# Separable model Lamb-shift operator

The self-energy part of the Lamb shift comes from a nonlocal, energy-dependent operator $\Sigma(E)$. An energy-independent operator $h$, built from $N$ localised functions, reproduces its symmetrised matrix between $N$ hydrogenic states. Applied to a screened orbital such as Cs 6s, the same $h$ gives the screened shift up to a remainder that both derivations below determine.

## Conventions and premises

We set $\hbar=m=c=1$. Lengths are in units of $\hbar/mc$, and energies are in units of $mc^2$ and include the rest energy. The nucleus is a point charge with $\zeta=Z\alpha<1$. An orbital has upper component $G(r)\,\Omega_{\kappa m_j}/r$ and lower component $iF(r)\,\Omega_{-\kappa m_j}/r$, where $\Omega$ is a spherical spinor and $\kappa=-1$ for $s_{1/2}$. The radial pair $u=(G,F)^T$ is real for real energy, and the scalar product is

$$\langle u_1|u_2\rangle=\int_0^\infty (G_1G_2+F_1F_2)\,dr .$$

The radial Dirac equation $Hu=Eu$ in the field of the bare nucleus reads

$$\frac{du}{dr}=\left[\frac{M}{r}+K(E)\right]u,\qquad M=\begin{pmatrix}-\kappa&\zeta\\-\zeta&\kappa\end{pmatrix},\qquad K(E)=\begin{pmatrix}0&1+E\\1-E&0\end{pmatrix}.\tag{1}$$

The eigenvalues of $M$ are $\pm\gamma$, with $\gamma=\sqrt{\kappa^2-\zeta^2}$, and the eigenvector for $+\gamma$ is $v_0=(1,(\kappa+\gamma)/\zeta)^T$. For any $E$, the regular solution $u(r;E)$ is the one with $r^{-\gamma}u\to v_0$ at the origin. We choose $N$ orthonormal bound states of one $\kappa$, with distinct energies $\varepsilon_k$, and write them as $\psi_k=C_k\,u(r;\varepsilon_k)$ with $C_k>0$. The Lagrange polynomials on these energies are

$$L_k(E)=\prod_{j\ne k}\frac{E-\varepsilon_j}{\varepsilon_k-\varepsilon_j}.$$

By $\Sigma(E)$ we mean the Hermitian part of the renormalised self-energy in the nuclear field. We take it to be invariant under rotations and inversion, with a real symmetric radial kernel for real $E$. It is then diagonal in $\kappa$ and $m_j$ and independent of $m_j$. We therefore work within one $\kappa$, and the full operator is the sum of such blocks over $\kappa$ and $m_j$.

The inputs are $N$ real, square-integrable radial pairs $f_i$ and the two matrices

$$S_{ik}=\tfrac12\langle\psi_i|\Sigma(\varepsilon_i)+\Sigma(\varepsilon_k)|\psi_k\rangle,\qquad D_{ik}=\langle f_i|\psi_k\rangle .\tag{2}$$

The matrix $S$ is symmetric, while $D$ need not be. Three premises are common to both routes.

- **P1, invertibility.** The determinant of $D$ is not zero.
- **P2, finite range.** The $f_i$ vanish for $r>a$. The operator $\Sigma(E)$ is bounded, and its kernel vanishes unless both radial arguments are at most $a$.
- **P3, screening.** The other electrons act through a local central potential that has the constant value $U$ for $r\le a$. The Hamiltonian there is $H+U$, and the self-energy in the screened field is taken to be $\Sigma(E-U)$.

Let $\varphi$ be a normalised screened orbital of energy $\varepsilon$. By P3 it is a regular solution of (1) for $r\le a$, at the inner energy $E_*=\varepsilon-U$. Its form there and its first-order shift are

$$\varphi(r)=A\,u(r;E_*)\quad(r\le a),\qquad \Delta=\langle\varphi|\Sigma(E_*)|\varphi\rangle ,\tag{3}$$

where the amplitude $A$ is fixed by normalisation over all space.

## The result

Define

$$h=\sum_{i,k=1}^N|f_i\rangle B_{ik}\langle f_k|,\qquad B=(D^T)^{-1}S\,D^{-1}.\tag{4}$$

Under P1, this is the one operator of that form for which

$$\langle\psi_i|h|\psi_k\rangle=S_{ik}\qquad(i,k=1,\dots,N).\tag{5}$$

The model shift is $\Delta_h=\langle\varphi|h|\varphi\rangle$. Under P1 to P3 and one further premise each on the energy dependence of $\Sigma$, route 1 gives the remainder $\Delta-\Delta_h$ as the identity (10), and route 2 bounds it by (16).

## Route 1: dual basis and power series in the radius

### Dual functions

By P1 we can form the combinations

$$\tilde f_j=\sum_i (D^{-1})_{ji}\,f_i,\qquad \langle\tilde f_j|\psi_k\rangle=(D^{-1}D)_{jk}=\delta_{jk}.$$

Acting on a combination of the $\psi_k$, the bra $\langle\tilde f_j|$ returns the coefficient of $\psi_j$. The operator

$$h=\sum_{j,l}|\tilde f_j\rangle S_{jl}\langle\tilde f_l|\tag{6}$$

therefore has the matrix elements $\langle\psi_i|h|\psi_k\rangle=\sum_{jl}\delta_{ij}S_{jl}\delta_{lk}=S_{ik}$, which is (5). Writing the dual functions out in terms of the $f_i$, the coefficient of $|f_i\rangle\langle f_k|$ is

$$B_{ik}=\sum_{j,l}(D^{-1})_{ji}\,S_{jl}\,(D^{-1})_{lk},$$

which is (4). Since $S$ is symmetric, so is $B$, and $h$ is Hermitian.

The $\tilde f_j$ span the same space as the $f_i$, so any operator of the separable form can be written as (6) with some matrix in the place of $S$. That matrix is its matrix between the $\psi_k$, so (5) fixes it, and the solution is unique. Replacing the $f_i$ by independent combinations of themselves multiplies $D$ from the left by the mixing matrix and leaves the $\tilde f_j$ unchanged. Thus $h$ depends on the $f_i$ through their span alone.

### Action on an arbitrary orbital

The operator $P=\sum_k|\psi_k\rangle\langle\tilde f_k|$ satisfies $P\psi_k=\psi_k$ and hence $P^2=P$. It is a projector, in general an oblique one, on the span of the $\psi_k$. For any orbital $\varphi$, put

$$c_k=\langle\tilde f_k|\varphi\rangle,\qquad \chi=P\varphi=\sum_k c_k\psi_k,\qquad \eta=\varphi-\chi .$$

The function $\chi$ is the combination of hydrogenic states that has the same overlaps with the $f_i$ as $\varphi$ has. From (6),

$$\Delta_h=\sum_{i,k}c_i\,S_{ik}\,c_k .\tag{7}$$

By P2 the $c_k$ are determined by the values of $\varphi$ for $r\le a$. The task is therefore to control $\eta$ in this interval.

### The screened orbital near the nucleus

Equation (1) has a regular singular point at the origin and no other finite singular point. By the Frobenius theorem its regular solution is a convergent series, $u=r^\gamma\sum_{n\ge0}v_n r^n$. Comparing powers of $r$ gives

$$(\gamma+n-M)\,v_n=K(E)\,v_{n-1},\qquad n\ge1 .$$

The matrix on the left has the eigenvalues $n$ and $n+2\gamma$, so it is invertible, and it does not contain $E$. The matrix $K$ is linear in $E$, and $v_0$ is independent of $E$. By induction, $v_n(E)$ is a polynomial in $E$ of degree at most $n$.

Lagrange interpolation on $N$ points reproduces every polynomial of degree below $N$. Hence

$$v_n(E_*)=\sum_k L_k(E_*)\,v_n(\varepsilon_k),\qquad n=0,\dots,N-1,$$

with the same weights for all these $n$ and for both components. Multiplying by $Ar^{\gamma+n}$, summing over $n$ and using (3), we find for $r\le a$

$$\varphi=\sum_k\bar c_k\psi_k+\rho,\qquad \bar c_k=\frac{A\,L_k(E_*)}{C_k},\qquad \rho=O(r^{\gamma+N}).\tag{8}$$

The screened orbital, which starts as $r^\gamma$, is thus a combination of the $\psi_k$ through the first $N$ orders of its series.

Applying $\langle\tilde f_k|$ to (8) gives $c_k=\bar c_k+\langle\tilde f_k|\rho\rangle$, and so $\eta=\rho-P\rho$. Let $\|\cdot\|_a$ denote the norm on $0\le r\le a$, for functions and for operators. In this interval, with $H$ acting as a differential operator,

$$\|\eta\|_a\le(1+\|P\|_a)\,\|\rho\|_a,\qquad (H-E_*)\eta=(H-E_*)\rho-\sum_k\langle\tilde f_k|\rho\rangle(\varepsilon_k-E_*)\psi_k .\tag{9}$$

The derivative and the $1/r$ terms in $H$ lower a power of $r$ by one, so $(H-E_*)\rho=O(r^{\gamma+N-1})$.

### The screened shift

This route adds one premise.

- **P4, linear energy dependence.** On an interval that contains $E_*$ and all $\varepsilon_k$, the self-energy is $\Sigma(E)=\Sigma_*+(E-E_*)\Sigma'$, with fixed operators $\Sigma_*$ and $\Sigma'$.

Insert (2) into (7). The two halves of $S_{ik}$ contribute equally, as an exchange of $i$ and $k$ shows, so

$$\Delta_h=\sum_i c_i\langle\psi_i|\Sigma(\varepsilon_i)|\chi\rangle=\langle\chi|\Sigma_*|\chi\rangle+\sum_i c_i(\varepsilon_i-E_*)\langle\psi_i|\Sigma'|\chi\rangle .$$

The last sum contains $\sum_i c_i(\varepsilon_i-E_*)\psi_i=(H-E_*)\chi$. For $r\le a$ we have $(H-E_*)\varphi=0$, so this function equals $-(H-E_*)\eta$ there. By P2 its values at larger $r$ do not contribute.

The screened shift is $\Delta=\langle\varphi|\Sigma_*|\varphi\rangle$. Because $\Sigma_*$ is symmetric, $\langle\varphi|\Sigma_*|\varphi\rangle-\langle\chi|\Sigma_*|\chi\rangle=\langle\eta|\Sigma_*|\varphi+\chi\rangle$. Subtracting $\Delta_h$ from $\Delta$ gives

$$\Delta-\Delta_h=\langle\eta|\Sigma_*|\varphi+\chi\rangle+\langle(H-E_*)\eta|\Sigma'|\chi\rangle .\tag{10}$$

Both terms contain the mismatch $\eta$ inside $r\le a$, and (9) ties that mismatch to the remainder $\rho$ of (8). The difference between $\varphi$ and $\chi$ outside this radius does not enter.

## Route 2: Green function and contour integrals in the energy

### The effective Hamiltonian

This route starts from the level shifts and obtains the form of $S$ along the way. In place of P4 it uses the following premise.

- **P5, analyticity.** The operator $\Sigma(E)$ continues analytically to a closed disc $|E-E_*|\le\Lambda$ that has all $\varepsilon_k$ in its interior.

Attach a small real parameter $\lambda$ to the self-energy and consider the $N\times N$ matrix

$$g_{ik}(E)=\langle\psi_i|\,[E-H-\lambda\Sigma(E)]^{-1}|\psi_k\rangle .$$

With $\Sigma_{ik}(E)=\langle\psi_i|\Sigma(E)|\psi_k\rangle$, the Dyson expansion gives

$$g_{ik}(E)=\frac{\delta_{ik}}{E-\varepsilon_i}+\frac{\lambda\,\Sigma_{ik}(E)}{(E-\varepsilon_i)(E-\varepsilon_k)}+O(\lambda^2).\tag{11}$$

Let $\Gamma$ consist of small anticlockwise loops, one around each $\varepsilon_k$, that enclose no other point of the spectrum of $H$ for this $\kappa$. Define the moments

$$X_0=\frac1{2\pi i}\oint_\Gamma g(E)\,dE,\qquad X_1=\frac1{2\pi i}\oint_\Gamma E\,g(E)\,dE .$$

The levels are nondegenerate, so for small $\lambda$ each loop contains one simple pole of $g$, at the perturbed energy $E_n$. Its residue is $y_ny_n^T$, where the real column $y_n$ tends to the $n$th unit vector as $\lambda\to0$. With $Y$ the matrix of these columns, $X_0=YY^T$ and $X_1=Y\,\mathrm{diag}(E_n)\,Y^T$. The matrix $X_0^{-1/2}Y$ is orthogonal. Therefore

$$H_{\rm eff}=X_0^{-1/2}X_1X_0^{-1/2}$$

is symmetric and has the perturbed energies as its eigenvalues.

For $i\ne k$, the residues of (11) give, to first order in $\lambda$,

$$(X_0)_{ik}=\lambda\,\frac{\Sigma_{ik}(\varepsilon_i)-\Sigma_{ik}(\varepsilon_k)}{\varepsilon_i-\varepsilon_k},\qquad (X_1)_{ik}=\lambda\,\frac{\varepsilon_i\Sigma_{ik}(\varepsilon_i)-\varepsilon_k\Sigma_{ik}(\varepsilon_k)}{\varepsilon_i-\varepsilon_k}.$$

At zeroth order $X_0$ is the unit matrix and $X_1=\mathrm{diag}(\varepsilon_i)$. Expanding the two inverse square roots then yields

$$(H_{\rm eff})_{ik}=(X_1)_{ik}-\tfrac12(\varepsilon_i+\varepsilon_k)(X_0)_{ik}=\tfrac{\lambda}{2}\left[\Sigma_{ik}(\varepsilon_i)+\Sigma_{ik}(\varepsilon_k)\right].$$

For $i=k$ the pole in (11) is double. With a prime for the energy derivative, it gives $(X_0)_{ii}=1+\lambda\Sigma'_{ii}$ and $(X_1)_{ii}=\varepsilon_i+\lambda(\Sigma_{ii}+\varepsilon_i\Sigma'_{ii})$, both taken at $\varepsilon_i$. The derivative cancels in $H_{\rm eff}$ and leaves $\varepsilon_i+\lambda\Sigma_{ii}(\varepsilon_i)$. The two cases combine to

$$H_{\rm eff}=\mathrm{diag}(\varepsilon_i)+\lambda S+O(\lambda^2).\tag{12}$$

The average of two self-energies in (2) is thus the first-order term of this symmetric effective Hamiltonian.

### Matching the separable operator

Now replace $\Sigma(E)$ by an operator $h$ of the separable form, with an unknown symmetric matrix $B$. The numerator of the first-order term in (11) becomes

$$\sum_{j,l}\langle\psi_i|f_j\rangle B_{jl}\langle f_l|\psi_k\rangle=(D^TBD)_{ik}.$$

It is independent of $E$. Its first-order contribution to $X_0$ therefore vanishes, and its contribution to $X_1$ is $\lambda D^TBD$. The two problems have the same effective Hamiltonian to first order if and only if

$$D^TBD=S .\tag{13}$$

This condition is (5). By P1 it has the single solution $B=(D^T)^{-1}SD^{-1}$, which is (4).

### The regular solution as a function of energy

Put $z(r)=r^{-\gamma}u(r;E)$. Equation (1) and the condition at the origin are equivalent to the Volterra equation

$$z(r)=v_0+\int_0^r\left(\frac r{r'}\right)^{M-\gamma}K(E)\,z(r')\,dr',$$

as differentiation shows when $(M-\gamma)v_0=0$ is used. Since $M^2=\gamma^2$, the matrix power is

$$\left(\frac r{r'}\right)^{M-\gamma}=\frac{\gamma+M}{2\gamma}+\left(\frac{r'}{r}\right)^{2\gamma}\frac{\gamma-M}{2\gamma}.$$

For $r'\le r$ its norm is bounded by a constant $\mu$ that does not depend on $E$. Also $\|K(E)\|\le1+|E|$. The $n$th term of the iteration is therefore a polynomial in $E$ bounded by $|v_0|\,[\mu(1+|E|)r]^n/n!$. The sum converges uniformly on bounded sets of $E$, so $u(r;E)$ is an entire function of $E$, with

$$|u(r;E)|\le|v_0|\,r^\gamma\exp[\mu(1+|E|)\,r].\tag{14}$$

### The screened shift

For complex energies $x$ and $y$, define

$$w(x,y)=\left\langle u(x)\left|\tfrac12\Sigma(x)+\tfrac12\Sigma(y)-h\right|u(y)\right\rangle ,$$

with the scalar product taken without complex conjugation. By P2 the radial integrals stop at $a$. By (14) and P5, $w$ is analytic in each variable on the disc. Equations (13) and (3) give

$$w(\varepsilon_i,\varepsilon_k)=\frac{(S-D^TBD)_{ik}}{C_iC_k}=0,\qquad \Delta-\Delta_h=A^2\,w(E_*,E_*).$$

We thus need the value at one point of an analytic function that vanishes on a grid of $N^2$ points. Put

$$\omega(x)=\prod_k(x-\varepsilon_k),\qquad t(x)=\frac{\omega(E_*)}{\omega(x)}.$$

The function $[1-t(x)]/(x-E_*)$ has simple poles at the $\varepsilon_k$, with residues $L_k(E_*)$, and no others. Let an overbar denote the mean over the circle $|x-E_*|=\Lambda$, which is the contour integral with the measure $dx/[2\pi i(x-E_*)]$. For any function $\Phi$ analytic on the disc, the residue theorem gives

$$\overline{\Phi}=\Phi(E_*),\qquad \overline{(1-t)\,\Phi}=\sum_kL_k(E_*)\,\Phi(\varepsilon_k).$$

Apply these two rules to both variables of $w$. The double mean of $w$ is $w(E_*,E_*)$. The double mean of $[1-t(x)][1-t(y)]\,w$ is a sum over the grid values and vanishes. Their difference is

$$\Delta-\Delta_h=A^2\;\overline{\left[t(x)+t(y)-t(x)\,t(y)\right]w(x,y)} .\tag{15}$$

With $\delta_k=|E_*-\varepsilon_k|$, every point of the circle has $|x-\varepsilon_k|\ge\Lambda-\delta_k$. If $w_{\max}$ is the largest value of $|w|$ with both variables on the circle, then

$$|\Delta-\Delta_h|\le A^2\,w_{\max}\,(2q+q^2),\qquad q=\prod_k\frac{\delta_k}{\Lambda-\delta_k}.\tag{16}$$

The same two rules, applied to $\Phi(x)=u(r;x)$, give

$$u(r;E_*)-\sum_kL_k(E_*)\,u(r;\varepsilon_k)=\overline{t\,u}.$$

For $r\le a$, where (3) holds, the screened orbital therefore differs from a combination of the $\psi_k$ by at most $|A|\,q$ times the largest $|u|$ on the circle. If P5 holds with $\Lambda=1/a$, the bound (14) on that circle exceeds its value at $E_*$ by at most a factor $e^\mu$ for $r\le a$. Each hydrogenic state then contributes a factor $a\delta_k/(1-a\delta_k)$ to $q$.

## What each route assumes

| | Route 1 | Route 2 |
|---|---|---|
| Status of $S$ | given symmetric matrix | first-order term of $H_{\rm eff}$ |
| Premises for (4) and (5) | P1 | P1, small $\lambda$, analyticity of $\Sigma$ near each $\varepsilon_k$ |
| Premises for the screened shift | P1 to P3, and P4 | P1 to P3, and P5 |
| Property of the regular solution | series coefficients polynomial in $E$ | entire function of $E$ |
| Form of the remainder | identity (10) | integral (15), bound (16) |
| Where the choice of the $f_i$ enters | projector $P$ | $h$ inside $w_{\max}$ |

Route 1 proves (5) for any symmetric matrix $S$ and any functions with an invertible $D$. Agreement with the hydrogenic matrix therefore places no further condition on the $f_i$. Their localisation is needed for the screened shift, because it restricts the overlaps to the region in which (3) holds.

Route 2 needs more for the matrix identity, and in return it derives the symmetrised form of $S$. For the screened shift it admits any energy dependence that is analytic on the disc. A self-energy that is linear in $E$ throughout meets P4 and P5 together, and then (10) and (15) are two expressions for the same number.

Both routes take the screened self-energy from P3, so $\Delta$ in (3) is the quantity with which they compare $\Delta_h$. Both shifts are proportional to $A^2$, so their ratio depends on the screening through $E_*$ alone. If $E_*$ coincides with one of the $\varepsilon_k$, then $\rho=0$ in route 1 and $q=0$ in route 2, and both give $\Delta_h=\Delta$.

## A model of Cs 6s

### Hydrogenic input

Take $Z$ = 55 and $\kappa=-1$, so that $\zeta$ = 0.401 and $\gamma$ = 0.916. For $|E|<1$, put $p=\sqrt{1-E^2}$, $n_r=\zeta E/p-\gamma$ and $\nu=\zeta/p+1$. With the confluent hypergeometric functions $\Phi_j={}_1F_1(j-n_r;2\gamma+1;2pr)$, the regular solution of (1) is

$$G=r^\gamma e^{-pr}\,\frac{\nu\Phi_0-n_r\Phi_1}{\nu-n_r},\qquad F=-\sqrt{\frac{1-E}{1+E}}\;r^\gamma e^{-pr}\,\frac{\nu\Phi_0+n_r\Phi_1}{\nu-n_r}.\tag{17}$$

The bound states have $n_r=k-1$, that is, $\varepsilon_k=[1+\zeta^2/(k-1+\gamma)^2]^{-1/2}$. We use 1s, 2s and 3s.

For $r\le a$ we assume the model self-energy and the localised functions

$$\Sigma(E)=W_0\,[1+b(E-1)]\left(1-\frac ra\right)^2\begin{pmatrix}1&0\\0&-1\end{pmatrix},\qquad f_i=\left(\frac ra\right)^i\begin{pmatrix}1\\0\end{pmatrix},$$

and both vanish beyond $a$. The assumed parameters are $a$ = 2 in units of $\hbar/mc$, $W_0$ = 1000 eV, and $b$ = 1 in units of $1/mc^2$. This operator satisfies P2, P4 and P5. All shifts below belong to this model and are not those of the real atom. Equation (2) gives the following matrix.

| State $i$ | Binding energy (keV) | $S_{i1}$ (eV) | $S_{i2}$ (eV) | $S_{i3}$ (eV) |
|---|---|---|---|---|
| 1s | 43.0 | 34.1 | 12.8 | 6.95 |
| 2s | 10.9 | 12.8 | 4.77 | 2.60 |
| 3s | 4.77 | 6.95 | 2.60 | 1.41 |

### The screened orbital

We model the screening by a thin spherical shell that cancels the nuclear charge, at an assumed radius $R$ of 1.25 Bohr radii, or 171 in units of $\hbar/mc$. The potential energy is $-\zeta/r+\zeta/R$ inside the shell and zero outside. Since $R>a$, the screening potential has the form required by P3, with $U=\zeta/R$, which is 1.20 keV.

Outside the shell, the decaying solution has $G\propto e^{-p_0r}$ and $F=-(p_0+1/r)\,G/(1+\varepsilon)$, where $p_0=\sqrt{1-\varepsilon^2}$. Continuity of both components requires

$$(1+\varepsilon)\,F(R;E_*)+\left(p_0+\frac1R\right)G(R;E_*)=0,$$

with $G$ and $F$ from (17). The 6s level is the root for which $G$ has five nodes. It is bound by 10.3 eV, and its inner energy $E_*$ lies 1.21 keV below $mc^2$. Normalisation gives $A$ = 0.0284. Direct integration of (3) then gives $\Delta$ = 88.2960 meV.

### The shift from the separable operator

For $N=3$, the coefficients $c_k$ selected by the $f_i$ and the series coefficients $\bar c_k$ of (8) are as follows.

| State $k$ | $c_k$ | $\bar c_k$ |
|---|---|---|
| 1s | 0.001488 | 0.001459 |
| 2s | −0.1048 | −0.1043 |
| 3s | 0.4350 | 0.4343 |

Using the first $N$ states and the first $N$ functions $f_i$ in (7) gives these model shifts.

| $N$ | States | $\Delta_h$ (meV) | $(\Delta-\Delta_h)/\Delta$ |
|---|---|---|---|
| 1 | 1s | 70.7499 | 0.20 |
| 2 | 1s, 2s | 88.3241 | −3.2 × 10⁻⁴ |
| 3 | 1s, 2s, 3s | 88.2956 | 4.1 × 10⁻⁶ |

The deviation falls in magnitude with each added state, although the hydrogenic 6s state is not among them. For $N=2$, the two terms of (10) are 0.0208 meV and −0.0490 meV, and their sum is the difference $\Delta-\Delta_h$ = −0.0282 meV.

For $N=3$, the diagonal terms of (7) alone add up to 320 meV, more than twice $\Delta$. With these three states, the sum (7) therefore needs the off-diagonal elements of $S$, which (4) reproduces together with the diagonal ones.

As a function of the radius $r$, the figure shows the magnitude $\sqrt{G^2+F^2}$ of the screened 6s orbital $\varphi$ and of its mismatch $\eta=\varphi-\chi$ for $N=1$, 2 and 3, with $Z$ = 55, $a$ = 2 in units of $\hbar/mc$ and the shell at 1.25 Bohr radii. For $r\le a$ the mismatch falls with each added state, as the remainder (10) does. It grows beyond $a$, but by P2 that region does not enter the shift.

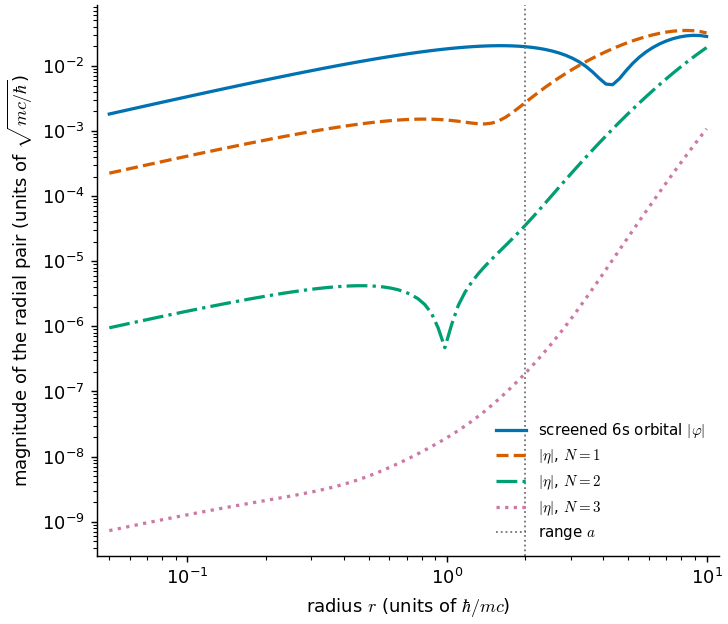

